# Minimum gain of the Colpitts oscillator

A common-gate Colpitts oscillator starts when its transconductance $g_m$ outweighs the tank loss $R_p$. For a high-$Q$ tank the condition is

$$
g_mR_p>\frac{(C_1+C_2)^2}{C_1C_2}\ \ge\ 4 ,
$$

and the bound is lowest, equal to 4, at $C_1=C_2$. This page derives the condition for any tank $Q$, takes the high-$Q$ limit, and extends the result to a steady large swing.

## Premises and conventions

- The gate and the supply are at ac ground. The source is biased by an ideal current source, which carries no ac current.
- The inductor $L$ and the loss resistance $R_p$ are in parallel from drain to ac ground.
- $C_1$ connects drain to source and $C_2$ connects source to ground. The drain–source capacitance of the device is counted in $C_1$ and its gate–source capacitance in $C_2$. Gate–drain capacitance and output conductance are set to zero.
- For small signals, the current entering the drain and leaving the source is $i_d=g_m(0-v_s)=-g_mv_s$, with $g_m>0$.
- Signals vary as $e^{st}$. A positive real part of $s$ means growth.

Three abbreviations are used:

$$
\omega_0^2=\frac{C_1+C_2}{LC_1C_2},\qquad Q=\frac{R_p}{\omega_0L},\qquad n=\frac{C_1}{C_1+C_2}.
$$

Here $\omega_0$ is the resonance of $L$ with $C_1$ and $C_2$ in series, and $n$ is the capacitive tap ratio.

## Step 1: node equations

The currents leaving the drain node sum to zero, and so do those leaving the source node:

$$
\left(\frac1{R_p}+\frac1{sL}+sC_1\right)v_d-(sC_1+g_m)v_s=0,
$$

$$
-sC_1v_d+\big[s(C_1+C_2)+g_m\big]v_s=0 .
$$

A nonzero solution requires a vanishing determinant. In the expansion, the terms $sC_1g_m$ cancel and $s^2C_1(C_1+C_2)-s^2C_1^2$ leaves $s^2C_1C_2$. Multiplication by $sL$ then gives

$$
LC_1C_2\,s^3+\frac{L(C_1+C_2)}{R_p}s^2+\left(C_1+C_2+\frac{g_mL}{R_p}\right)s+g_m=0 .
$$

## Step 2: two numbers are enough

Put $s=\omega_0x$ and divide by $LC_1C_2\omega_0^3$. With the normalised gain

$$
\kappa=g_mR_p\frac{C_1C_2}{(C_1+C_2)^2}=g_mR_p\,n(1-n),
$$

the definitions of $\omega_0$ and $Q$ turn the equation into

$$
x^3+\frac1Qx^2+\left(1+\frac{\kappa}{Q^2}\right)x+\frac{\kappa}{Q}=0 .
$$

## Step 3: when does a solution grow?

A real cubic has at least one real root. All coefficients here are positive, so no root is zero or positive, and a real root can be written $x=-p$ with $p>0$. The cubic therefore factors as

$$
(x+p)(x^2-2\sigma x+b),
$$

with real $\sigma$ and $b$. Comparing coefficients gives

$$
p-2\sigma=\frac1Q,\qquad b-2\sigma p=1+\frac{\kappa}{Q^2},\qquad pb=\frac{\kappa}{Q}.
$$

The last relation shows that $b>0$. Now subtract the product of the first two relations from the third:

$$
\frac{\kappa}{Q}-\frac1Q\left(1+\frac{\kappa}{Q^2}\right)
=pb-(p-2\sigma)(b-2\sigma p)
=2\sigma\,(p^2+b-2\sigma p).
$$

Replacing $b-2\sigma p$ by its value gives

$$
2\sigma\left(p^2+1+\frac{\kappa}{Q^2}\right)=\frac1Q\left[\kappa\left(1-\frac1{Q^2}\right)-1\right].
$$

The bracket on the left is positive, so $\sigma$ has the sign of the right-hand side.

- If $\sigma>0$, the two roots of the quadratic factor have a positive sum. They cannot both be real, because real roots of the cubic are negative. They form a complex pair with real part $\sigma$, which is a growing oscillation.
- If $\sigma=0$, they are $\pm i\sqrt b$, and the amplitude is constant.
- If $\sigma<0$, both have negative real parts, because $b>0$, and every disturbance decays.

Start-up thus requires $\kappa(1-1/Q^2)>1$. For $Q\le1$ this cannot be met. For $Q>1$ it reads

$$
\boxed{\,g_mR_p>\frac{(C_1+C_2)^2}{C_1C_2}\;\frac{Q^2}{Q^2-1}\,}
$$

As $Q\to\infty$ the last factor tends to 1, which gives the high-$Q$ condition at the top of the page.

## Step 4: the best capacitor split

Hold $L$, $R_p$ and the series capacitance $C_1C_2/(C_1+C_2)$ fixed. Then $\omega_0$ and $Q$ are fixed as well, and the ratio $r=C_1/C_2$ is free. The capacitor factor is

$$
\frac{(C_1+C_2)^2}{C_1C_2}=r+\frac1r+2=4+\left(\sqrt r-\frac1{\sqrt r}\right)^2\ge4 ,
$$

with equality at $r=1$. The lowest threshold is therefore

$$
(g_mR_p)_{\min}=\frac{4Q^2}{Q^2-1}\ \longrightarrow\ 4\qquad(Q\to\infty),
$$

reached at $C_1=C_2$ for every $Q>1$.

The threshold is lowest at equal capacitors on every curve, and a lower $Q$ raises the whole curve without moving its minimum. Plotted is the smallest $g_mR_p$ for start-up against $C_1/C_2$, with $Q$ held at 1.5 and at 2, and in the high-$Q$ limit, whose minimum touches the line at 4.

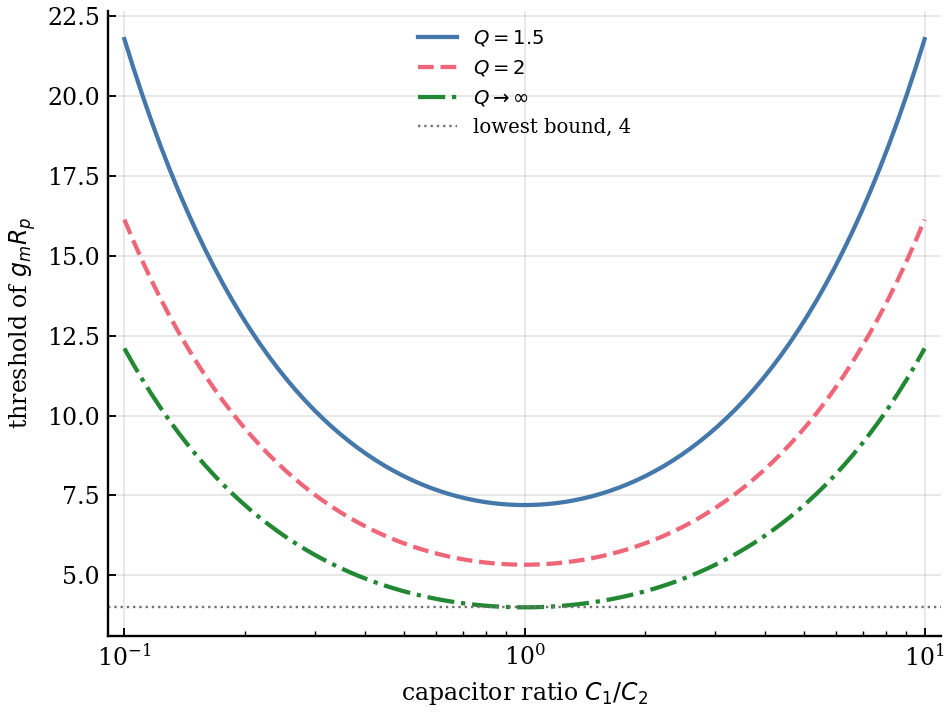

## Step 5: holding a large swing

At large swing the drain current is no longer proportional to $v_s$. Assume a periodic steady state at angular frequency $\omega$, in which the fundamental of the drain current is in antiphase with the fundamental of the source voltage. Let $V_d$ and $V_s$ be the fundamental phasors of the node voltages, with peak amplitudes as moduli. The fundamental current is then $-G_mV_s$, where $G_m>0$ depends on the amplitude.

The passive elements are linear, so the fundamental obeys the equations of Step 1 with $s=i\omega$ and $g_m$ replaced by $G_m$. Set $x=iy$ with $y=\omega/\omega_0>0$, and let $\kappa$ now contain $G_m$. The real and imaginary parts of the cubic give

$$
y^2=\kappa,\qquad y^2=1+\frac{\kappa}{Q^2}
\quad\Rightarrow\quad
\kappa=\frac{Q^2}{Q^2-1},\qquad \omega=\frac{\omega_0}{\sqrt{1-1/Q^2}} .
$$

The steady state therefore sits at the start-up threshold: $G_m$ equals the minimum $g_m$ for the chosen capacitor split.

The source-node equation gives the voltage at the tap. Since $G_m/[\omega(C_1+C_2)]=\kappa/(Qy)=1/\sqrt{Q^2-1}$,

$$
\frac{V_s}{V_d}=\frac{n}{1-i/\sqrt{Q^2-1}},\qquad
\left|\frac{V_s}{V_d}\right|=n\sqrt{1-\frac1{Q^2}} .
$$

With $G_m=\kappa/[R_pn(1-n)]$, the fundamental current amplitude is

$$
I_1=G_m|V_s|=\frac{|V_d|}{(1-n)R_p}\,\frac{1}{\sqrt{1-1/Q^2}} .
$$

In the high-$Q$ limit the factor 4 has a direct reading. The device senses $nV_d$, and its current works against the remaining $(1-n)V_d$. It delivers the power $\tfrac12G_mn(1-n)|V_d|^2$, which must cover the loss $|V_d|^2/(2R_p)$. The product $n(1-n)$ peaks at $1/4$ for $n=1/2$, hence $G_mR_p=4$.

## Numerical illustration: a GaN HEMT oscillator model

The model oscillator is to run at 8 GHz with a drain amplitude of 15 V (peak) and $C_1=C_2$. The assumed parameters are $L=$ 0.3 nH, $Q=$ 20 and a small-signal transconductance of 60 mA/V. The results belong to this model; no material constant of GaN enters.

The steady-state frequency fixes $\omega_0=\omega\sqrt{1-1/Q^2}$. From it follow $R_p=Q\omega_0L$ and, for equal capacitors, $C_1=C_2=2/(\omega_0^2L)$.

| Quantity | Value |
|---|---|
| Loss resistance $R_p$ | 301 Ω |
| $C_1=C_2$ | 2.65 pF |
| Threshold of $g_mR_p$ | 4.010 |
| Minimum $g_m$ | 13.3 mA/V |
| Available $g_mR_p$ | 18.1 |
| Source amplitude $\lvert V_s\rvert$ | 7.49 V |
| Fundamental drain current $I_1$ | 99.7 mA |
| Power lost in $R_p$ | 0.373 W |

The available $g_m$ exceeds the minimum, so the oscillator starts. Solving the cubic of Step 2 with the available $g_m$ gives $\sigma=$ 0.0829. While the device is linear, the amplitude grows by a factor $e$ every $1/(\sigma\omega_0)=$ 0.240 ns. At the required steady swing, the effective transconductance $G_m$ has fallen from 60 mA/V to the minimum of 13.3 mA/V.